# Steam and oxygen exponents of a hydroxide vapour

Over a pure oxide $\mathrm{MO}_z$ at fixed temperature, the equilibrium pressure of an ideal-gas species $\mathrm{MO}_a\mathrm{H}_b$ is proportional to a power of the steam pressure times a power of the oxygen pressure. I derive the two exponents from the atom balances and the minimum of the Gibbs energy, express the oxygen exponent through the valence of the metal, and evaluate the law for a model of $\mathrm{WO_2(OH)_2}$ over $\mathrm{WO_3}$.

## 1. Premises and conventions

**P1. Equilibrium.** I consider a closed system of one solid and one gas phase at a fixed, uniform temperature $T$ and total pressure $P$. By the second law, its equilibrium state minimises the Gibbs energy $G$ among the states that contain the same amount of each element.

**P2. The solid.** The solid is a pure, stoichiometric oxide $\mathrm{MO}_z$. I write it with one metal atom per formula unit, so that $\mathrm{M_2O_3}$ counts as $z=3/2$. It takes up no hydrogen, its composition does not respond to the gas, and some of it remains at equilibrium. I take its chemical potential to be a function of temperature, $\mu_s=\mu_s^\circ(T)$, with no term for pressure, stress or curvature. This is what I mean by unit activity.

**P3. The gas.** The gas is an ideal mixture. With $N_i$ the amount of species $i$ and $N$ the total amount of gas, the partial pressure is $p_i=N_iP/N$ and the chemical potential is

$$\mu_i=\mu_i^\circ(T)+RT\ln\hat p_i,\qquad \hat p_i=\frac{p_i}{p^\circ}. \tag{1}$$

Here $R$ is the gas constant and $p^\circ$ is the standard pressure, for which I choose 1 bar. A hat marks a pressure divided by $p^\circ$. The subscripts $w$, $o$ and $h$ stand for $\mathrm{H_2O}$, $\mathrm{O_2}$ and $\mathrm{H_2}$.

**P4. The vapour species.** The species $X=\mathrm{MO}_a\mathrm{H}_b$ is a neutral molecule with one metal atom, and $a$ and $b$ are positive integers. The index $a$ counts all its oxygen atoms, including those in hydroxyl groups. When all its hydrogen sits in hydroxyl groups, $X$ is $\mathrm{MO}_{a-b}(\mathrm{OH})_b$, a hydroxide for $a=b$ and an oxyhydroxide for $a>b$. Thus $\mathrm{WO_2(OH)_2}$ has $a=4$ and $b=2$.

**P5. The variables.** The pressures $p_w$ and $p_o$ are the partial pressures in the equilibrated gas, and both are positive. An inert gas makes up the rest of $P$. I can therefore vary $p_w$ and $p_o$ independently by comparing equilibrium states reached from different initial charges.

**P6. Valence.** By valence I mean the formal oxidation number of the metal, with oxygen counted as $-2$ and hydrogen as $+1$ in the solid and in $X$. For an oxide of mixed valence this is the mean over its metal atoms. The pressure law rests on P1 to P5; P6 enters when I interpret its oxygen exponent.

## 2. The atom balances

I form one molecule of $X$ from the solid, steam and oxygen. The metal balance requires one formula unit of the solid, because neither steam nor oxygen contains metal. Two coefficients remain to be found:

$$\mathrm{MO}_z(\mathrm s)+m\,\mathrm{H_2O}+n\,\mathrm{O_2}\rightleftharpoons \mathrm{MO}_a\mathrm{H}_b(\mathrm g). \tag{2}$$

Conservation of hydrogen and of oxygen gives

$$2m=b,\qquad z+m+2n=a. \tag{3}$$

These are two linear equations in $m$ and $n$ with determinant $2\cdot2-0\cdot1=4$, so they have a unique solution. The first gives $m=b/2$. I insert this in the second and get $2n=a-z-b/2$, so that

$$m=\frac b2,\qquad n=\frac{2a-2z-b}{4}. \tag{4}$$

The order of the solution shows what each coefficient counts. Steam is the one reactant that carries hydrogen, so the hydrogen content of $X$ fixes $m$. That steam brings $b/2$ oxygen atoms along, and the solid supplies $z$ more. Molecular oxygen makes up the difference between their sum and $a$. If the solid and the steam together bring more oxygen than $X$ holds, $n$ is negative and oxygen is a product of reaction (2). Fractional coefficients are admissible because they are ratios of amounts of substance.

## 3. The minimum of the Gibbs energy

Let $\xi$ be the extent of reaction (2), counted from a state that contains steam and oxygen but no $X$. The amount $N_s$ of solid changes by $dN_s=-d\xi$, and each gas changes by $dN_i=\nu_i\,d\xi$, with

$$\nu_X=1,\qquad \nu_w=-m,\qquad \nu_o=-n,$$

and $\nu_i=0$ for every other gas. The total amount of gas changes by $dN=\Delta\nu\,d\xi$, where $\Delta\nu=1-m-n$. By (3), each such displacement conserves the elements, so it is among those allowed in P1.

The Gibbs energy is the sum of the amounts times the chemical potentials. With P2 and (1) it reads

$$G=N_s\mu_s^\circ+\sum_i N_i\left[\mu_i^\circ+RT\ln\frac{N_iP}{Np^\circ}\right], \tag{5}$$

where the sum runs over the gases. When I differentiate with respect to $\xi$, the derivatives of the logarithms contribute

$$RT\sum_i N_i\left(\frac{\nu_i}{N_i}-\frac{\Delta\nu}{N}\right)=RT(\Delta\nu-\Delta\nu)=0.$$

What remains comes from the amounts that multiply the chemical potentials:

$$\frac{dG}{d\xi}=\mu_X-\mu_s^\circ-m\mu_w-n\mu_o. \tag{6}$$

To identify the minimum I need the curvature as well. In (6) the chemical potential of the solid is constant, and that of gas $i$ has the derivative $RT(\nu_i/N_i-\Delta\nu/N)$. Multiplying by $\nu_i$ and summing gives

$$\frac{d^2G}{d\xi^2}=RT\left[\sum_i\frac{\nu_i^2}{N_i}-\frac{(\Delta\nu)^2}{N}\right]. \tag{7}$$

The Cauchy–Schwarz inequality, applied to the numbers $\nu_i/\sqrt{N_i}$ and $\sqrt{N_i}$, gives $(\Delta\nu)^2\le N\sum_i\nu_i^2/N_i$. Equality would require the same value of $\nu_i/N_i$ for all gases. That ratio is positive for $X$ and negative for steam, so the inequality is strict. The curvature (7) is therefore positive, and the slope (6) increases with $\xi$.

Next I look at the two ends of the range of $\xi$. As $\xi\to0$, the pressure of $X$ goes to zero, its chemical potential goes to $-\infty$, and so does the slope. If the solid is in excess, the range ends when the steam runs out, or when the oxygen does if $n>0$ and it is the first to be used up. The corresponding term in (6) then drives the slope to $+\infty$. A continuous, increasing function with these limits has a single zero. The slope (6) does not contain $N_s$, so a smaller amount of solid can shorten the range but does not move this zero. By P2 the amount is large enough that solid is still present there. That zero is the minimum of $G$ along reaction (2), and at it

$$\mu_X=\mu_s^\circ+m\mu_w+n\mu_o. \tag{8}$$

Further reactions in the gas do not alter this condition. At the minimum over all allowed displacements, $G$ is stationary along each of them, and reaction (2) is one of them. Other reactions affect the values that $p_w$ and $p_o$ reach from a given charge, while (8) holds between the values reached.

## 4. The pressure law

I insert (1) for the three gases in (8) and collect the standard potentials on one side:

$$RT\left(\ln\hat p_X-m\ln\hat p_w-n\ln\hat p_o\right)=-\Delta G^\circ,$$

$$\Delta G^\circ=\mu_X^\circ-\mu_s^\circ-m\mu_w^\circ-n\mu_o^\circ. \tag{9}$$

Each term of $\Delta G^\circ$ is a function of temperature and of none of the partial pressures. The same is then true of the dimensionless equilibrium constant

$$K(T)=\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{10}$$

Dividing by $RT$, exponentiating and inserting the coefficients (4), I obtain

$$\boxed{\frac{p_X}{p^\circ}=K(T)\left(\frac{p_{\mathrm{H_2O}}}{p^\circ}\right)^{b/2}\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{(2a-2z-b)/4}} \tag{11}$$

The exponents are the slopes of $\ln p_X$ against the logarithm of one pressure, with the other pressure and the temperature held fixed:

$$\left(\frac{\partial\ln\hat p_X}{\partial\ln\hat p_w}\right)_{T,p_o}=m,\qquad \left(\frac{\partial\ln\hat p_X}{\partial\ln\hat p_o}\right)_{T,p_w}=n. \tag{12}$$

The energies of the molecules and of the solid enter through $K$, and the exponents follow from the chemical formulas. A change of temperature therefore shifts the straight lines of a double-logarithmic plot without turning them. Two isomers of $X$ give parallel lines. The amount of solid does not appear in (11), and at given $p_w$ and $p_o$ neither does the pressure of the inert gas.

The numerical value of $K$ depends on the choice of standard pressure. Rearranging (11) gives $p_Xp_w^{-m}p_o^{-n}=K\,(p^\circ)^{\Delta\nu}$, and the left side is independent of that choice. Hence $K$ scales as $(p^\circ)^{-\Delta\nu}$. For a reaction that conserves the amount of gas, $K$ has the same value for every standard pressure.

### The three terms of the oxygen exponent

I can reach (8) without writing a reaction. I attach Lagrange multipliers $\lambda_\mathrm M$, $\lambda_\mathrm O$ and $\lambda_\mathrm H$ to the three element balances in P1. At the constrained minimum, the chemical potential of each species present is the sum of the multipliers of its atoms:

$$\mu_o=2\lambda_\mathrm O,\qquad \mu_w=2\lambda_\mathrm H+\lambda_\mathrm O,\qquad \mu_s^\circ=\lambda_\mathrm M+z\lambda_\mathrm O.$$

Solving these in turn gives

$$\lambda_\mathrm O=\frac{\mu_o}{2},\qquad \lambda_\mathrm H=\frac{\mu_w}{2}-\frac{\mu_o}{4},\qquad \lambda_\mathrm M=\mu_s^\circ-\frac z2\mu_o.$$

For the vapour species $\mu_X=\lambda_\mathrm M+a\lambda_\mathrm O+b\lambda_\mathrm H$, and substitution yields

$$\mu_X=\mu_s^\circ+\frac b2\mu_w+\left(\frac a2-\frac z2-\frac b4\right)\mu_o, \tag{13}$$

which is (8) with the coefficients (4). In this form I can read off three effects of raising the oxygen pressure at fixed steam pressure. The potential of oxygen atoms rises, which contributes $+a/2$ to the exponent. The potential of the metal falls, because the oxide fixes $\lambda_\mathrm M+z\lambda_\mathrm O$, and this contributes $-z/2$. The potential of hydrogen also falls, because the steam fixes $2\lambda_\mathrm H+\lambda_\mathrm O$, and this contributes $-b/4$.

## 5. The oxygen exponent as a change of valence

Now I use P6. The oxidation numbers in a neutral formula unit add up to zero. For the solid this reads $v_s-2z=0$, and for the vapour species it reads $v_X-2a+b=0$. The two valences of the metal are thus

$$v_s=2z,\qquad v_X=2a-b. \tag{14}$$

Their difference is the numerator of $n$ in (4), so

$$\boxed{n=\frac{v_X-v_s}{4}} \tag{15}$$

The denominator follows from counting electrons. The atoms of the steam keep their oxidation numbers in reaction (2). Each $\mathrm{O_2}$ molecule takes up four electrons as its two atoms pass from $0$ to $-2$. The metal gives up $v_X-v_s$ electrons, and the balance $4n=v_X-v_s$ is (15).

There are three cases at fixed temperature and steam pressure. If the metal has a higher valence in the vapour than in the solid, oxygen is consumed and $p_X$ rises with $p_o$. If it has a lower valence, oxygen is released and $p_X$ falls with $p_o$. If it keeps its valence, the three terms in (13) cancel and $p_X$ is independent of $p_o$. Since (15) is an equality, the last statement also holds in reverse:

$$n=0\iff v_X=v_s\iff a=z+\frac b2. \tag{16}$$

The last form says that $X$ has the composition of one formula unit of the oxide plus $b/2$ molecules of water. For such a species the law reduces to

$$\hat p_X=K\,\hat p_w^{\,b/2}. \tag{17}$$

Because $v_X$ is an integer, (16) requires $2z$ to be an integer. Over an oxide $\mathrm{M_3O_4}$, with $v_s=8/3$, every species admitted by P4 therefore has a nonzero oxygen exponent.

For the oxide $\mathrm{WO_3}$ I have $z=3$ and $v_s=6$. The table applies (4) and (14) to four compositions, which I treat as formulas without assuming anything about their abundance.

| Species over $\mathrm{WO_3}$ | $a$ | $b$ | $v_X$ | Steam exponent $m$ | Oxygen exponent $n$ |
|---|---|---|---|---|---|
| $\mathrm{WO_2(OH)_2}$ | 4 | 2 | 6 | 1 | 0 |
| $\mathrm{WO(OH)_4}$ | 5 | 4 | 6 | 2 | 0 |
| $\mathrm{WO_2(OH)}$ | 3 | 1 | 5 | 1/2 | −1/4 |
| $\mathrm{WO(OH)_2}$ | 3 | 2 | 4 | 1 | −1/2 |

The first two rows share an oxygen exponent, and the first and last share a steam exponent, so it takes both exponents to tell the four apart. For a species with one metal atom the pair is also sufficient: by (3), $b=2m$ and $a=z+m+2n$.

The premise of one metal atom is needed for that inversion. A species $\mathrm M_k\mathrm O_a\mathrm H_b$ takes $k$ formula units of the solid, the oxygen balance becomes $kz+m+2n=a$, and

$$m=\frac b2,\qquad n=\frac{2a-2kz-b}{4}. \tag{18}$$

Adding one unit of $\mathrm{MO}_z$ to the molecule raises $k$ by one and $a$ by $z$, which leaves both exponents unchanged. The two slopes therefore do not determine the number of metal atoms.

## 6. Other choices of what is held fixed

### Steam and hydrogen

Suppose the gas also contains hydrogen, equilibrated through $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$. Stationarity of $G$ along this reaction gives $\mu_w=\mu_h+\mu_o/2$. With (1), and with $K_f$ for the equilibrium constant of this reaction, I have

$$K_f=\frac{\hat p_w}{\hat p_h\,\hat p_o^{1/2}},\qquad \hat p_o=\left(\frac{\hat p_w}{K_f\,\hat p_h}\right)^2.$$

I substitute this into (11). The steam exponent becomes $m+2n$, which equals $a-z$ by (3), and the hydrogen exponent is $-2n$:

$$\hat p_X=K\,K_f^{-2n}\;\hat p_w^{\,a-z}\;\hat p_h^{\,(v_s-v_X)/2}. \tag{19}$$

The steam exponent at fixed hydrogen pressure thus differs by $2n$ from that at fixed oxygen pressure. The difference arises because adding steam at fixed $p_h$ raises $p_o$ as well. When the metal keeps its valence, the two steam exponents coincide, the hydrogen exponent vanishes, and (19) reduces to (17).

### Steam replacing oxygen

Now I hold the sum $\Pi=p_w+p_o$ fixed and vary the steam share $y=p_w/\Pi$ between 0 and 1. Equation (11) becomes $\hat p_X=K\hat\Pi^{\,m+n}y^m(1-y)^n$, and its logarithmic slope is

$$\frac{d\ln\hat p_X}{d\ln y}=m-n\,\frac{y}{1-y}. \tag{20}$$

For $n>0$ this slope falls steadily from $m$ towards $-\infty$. The vapour pressure then passes through a single maximum, at

$$y_{\max}=\frac{m}{m+n}=\frac{2b}{2a-2z+b}. \tag{21}$$

For $n<0$ the slope exceeds $m$, since the loss of oxygen and the gain of steam both favour the vapour. For $n=0$ it equals $m$ over the whole range, so replacing oxygen by steam has the same effect as replacing inert gas by steam.

## 7. Several vapour species at once

Let several species $X_j$, each satisfying P4, be present together. Condition (8) holds for each of them, so each obeys (11) with its own $K_j$, $m_j$ and $n_j$. The total pressure of metal-bearing vapour is $p_\Sigma=\sum_jp_j$, and the share of species $j$ is $f_j=p_j/p_\Sigma$. By (12), the derivative of $p_j$ with respect to $\ln\hat p_o$ is $n_jp_j$, and that with respect to $\ln\hat p_w$ is $m_jp_j$. I sum over $j$ and divide by $p_\Sigma$:

$$\frac{\partial\ln\hat p_\Sigma}{\partial\ln\hat p_w}=\frac{\bar b}{2},\qquad \frac{\partial\ln\hat p_\Sigma}{\partial\ln\hat p_o}=\bar n=\frac{\bar v-v_s}{4}. \tag{22}$$

A bar denotes the mean with weights $f_j$, so $\bar b$ is the mean number of hydrogen atoms and $\bar v$ the mean valence in the metal-bearing vapour. The shares themselves move with the oxygen pressure. Differentiating $f_j=p_j/p_\Sigma$ gives $\partial f_j/\partial\ln\hat p_o=f_j(n_j-\bar n)$, and therefore

$$\frac{\partial^2\ln\hat p_\Sigma}{\partial(\ln\hat p_o)^2}=\sum_jf_j\,(n_j-\bar n)^2\ge0. \tag{23}$$

The oxygen slope of the total can vanish at a single pressure through a balance between species of higher and lower valence than the solid. If it vanishes over a whole interval, then (22) gives $\bar n=0$ and (23) gives $n_j=\bar n$ for every species present. A total vapour pressure that is independent of oxygen over an interval thus implies that the metal keeps its valence in each of these species.

## 8. The range of oxygen pressure

Premise P2 requires that $\mathrm{MO}_z$ be the solid present, and this restricts $p_o$. Consider a second pure oxide $\mathrm{MO}_{z-\delta}$, with $0<\delta<z$ and chemical potential $\tilde\mu_s^\circ(T)$, and suppose that these two oxides are the only solids that can form. The reduction $\mathrm{MO}_z\to\mathrm{MO}_{z-\delta}+(\delta/2)\,\mathrm{O_2}$ has the standard Gibbs energy

$$\Delta G_r^\circ=\tilde\mu_s^\circ+\frac\delta2\mu_o^\circ-\mu_s^\circ.$$

By (1), its Gibbs energy at the actual oxygen pressure is

$$\Delta G_r=\frac\delta2RT\ln\frac{p_o}{p_o^*},\qquad \ln\hat p_o^*=-\frac{2\Delta G_r^\circ}{\delta RT}. \tag{24}$$

Above $p_o^*$ the reduction would raise $G$, and $\mathrm{MO}_z$ is stable against it. Below $p_o^*$ the reduction lowers $G$, so the stable solid of this two-oxide system is $\mathrm{MO}_{z-\delta}$, and I apply (11) to it.

Replacing $z$ by $z-\delta$ in (4) leaves $m$ unchanged and gives the oxygen exponent $\tilde n=n+\delta/2$. In (9), the same replacement turns $\Delta G^\circ$ into $\Delta G^\circ-\Delta G_r^\circ$. By (10) and (24), the new constant is then $\tilde K=K\,(\hat p_o^*)^{-\delta/2}$. The pressure $\tilde p_X$ over the lower oxide is related to the expression (11) for the higher oxide by

$$\tilde p_X=p_X\left(\frac{p_o}{p_o^*}\right)^{\delta/2}. \tag{25}$$

The two expressions agree at $p_o^*$. The equilibrium vapour pressure is therefore continuous across the phase boundary, while its oxygen exponent is larger by $\delta/2$ on the reduced side. A vanishing exponent is a property of the vapour species and the solid together. The species $\mathrm{WO_2(OH)_2}$ has $n=0$ over $\mathrm{WO_3}$, and over a solid of composition $\mathrm{WO_2}$ it has $\tilde n=1/2$, in agreement with (15) for a change of valence from 4 to 6.

## 9. Numerical illustration: WO₂(OH)₂ over WO₃

With $z=3$, $a=4$ and $b=2$, equation (4) gives $m=1$ and $n=0$, and tungsten has valence 6 on both sides of the reaction:

$$\mathrm{WO_3(s)}+\mathrm{H_2O}\rightleftharpoons\mathrm{WO_2(OH)_2(g)},\qquad p_X=K\,p_w. \tag{26}$$

Here $\Delta\nu=0$, so the amount of gas is conserved and $K$ does not depend on the standard pressure.

I treat a model system with these formulas. Its gas consists of steam, oxygen, inert argon and $\mathrm{WO_2(OH)_2}$, with (26) as its single reaction, and I assume that $\mathrm{WO_3}$ is its stable solid at the oxygen pressures used. The conditions are a temperature of 1200 K and a total pressure of 1 bar. For the standard Gibbs energy of (26) at this temperature I take an assumed model value of 75 kJ/mol. Then $\Delta G^\circ/RT$ is 7.52, and (10) gives $K$ = 5.44 × 10⁻⁴.

I enclose 1 g of oxide with an amount $N$ = 1 mol of gas, whose initial mole fractions are $y_w$ of steam and $y_o$ of oxygen, the rest being argon. The pressures in (26) are equilibrium values, so I have to allow for the steam consumed. With $\varepsilon=\xi/N$ and constant $N$,

$$p_X=\varepsilon P,\qquad p_w=(y_w-\varepsilon)P,\qquad p_o=y_oP.$$

Equation (26) becomes $\varepsilon=K(y_w-\varepsilon)$, with the solution

$$\varepsilon=\frac{Ky_w}{1+K},\qquad p_w=\frac{y_wP}{1+K},\qquad p_X=\frac{Ky_wP}{1+K}. \tag{27}$$

The fraction of the steam that is converted is $K/(1+K)$, which is 0.0543 percent for every charge. Each molecule of vapour removes one formula unit from the solid. The mass of oxide lost is therefore $\varepsilon NN_A(m_\mathrm W+3m_\mathrm O)$, where $N_A$ is the Avogadro constant and the given atomic masses are 183.84 amu for tungsten and 15.999 amu for oxygen. I evaluate four charges that combine two steam fractions with two oxygen fractions.

| Charge | $y_w$ | $y_o$ | $p_w$ (kPa) | $p_o$ (kPa) | $p_X$ (Pa) | Oxide lost (mg) |
|---|---|---|---|---|---|---|
| A | 0.2 | 0.01 | 19.99 | 1 | 10.9 | 25.2 |
| B | 0.2 | 0.5 | 19.99 | 50 | 10.9 | 25.2 |
| C | 0.4 | 0.01 | 39.98 | 1 | 21.7 | 50.4 |
| D | 0.4 | 0.5 | 39.98 | 50 | 21.7 | 50.4 |

In each charge the loss is smaller than the mass of oxide enclosed, so solid remains, as P2 requires.

I check (27) against the Gibbs energy itself. For this system, (5) reduces to

$$\frac{G}{NRT}=\varepsilon\,\frac{\Delta G^\circ}{RT}+\varepsilon\ln\varepsilon+(y_w-\varepsilon)\ln(y_w-\varepsilon)+\text{const}. \tag{28}$$

The terms for oxygen and argon are part of the constant, because their amounts and partial pressures do not change with $\varepsilon$. The position of the minimum is thus independent of $y_o$. For charge A, direct minimisation of (28) gives $\varepsilon$ = 1.09 × 10⁻⁴, and (27) gives 1.09 × 10⁻⁴.

From A to C the steam pressure rises by a factor of 2, and the pressure of $\mathrm{WO_2(OH)_2}$ rises by the same factor, which is the steam exponent 1. From A to B the oxygen pressure rises by a factor of 50 at the same steam pressure, and the vapour pressure stays at 10.9 Pa, which is the oxygen exponent 0. By (15), that same rise in oxygen pressure would multiply the pressure of a species of valence 5, such as $\mathrm{WO_2(OH)}$, by 0.376. The vapour pressures and mass losses in the table rest on the assumed $\Delta G^\circ$ and belong to the model. The exponents 1 and 0 follow from the formulas $\mathrm{WO_3}$ and $\mathrm{WO_2(OH)_2}$ under P1 to P5, whatever the value of $\Delta G^\circ$.

Equation (15) ties the response to oxygen to the change of valence, and I show this by plotting (11) for three species over $\mathrm{WO_3}$, from the 1 kPa of oxygen in charge A to the 50 kPa in charge B, at fixed temperature and steam pressure. Each pressure is divided by its value at the left end, so that $K$ drops out. The pressure of $\mathrm{WO_2(OH)_2}$, in which tungsten keeps the valence 6, stays constant, while that of $\mathrm{WO_2(OH)}$, with valence 5, falls to 0.376 of its starting value and that of $\mathrm{WO(OH)_2}$, with valence 4, to 0.141.

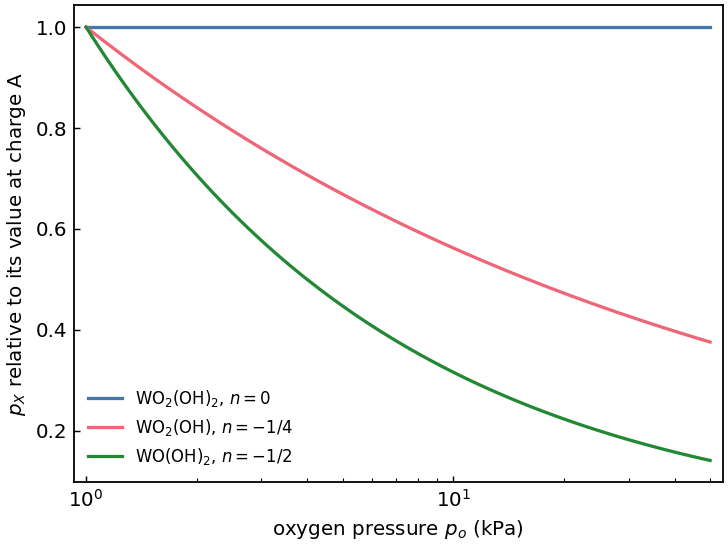

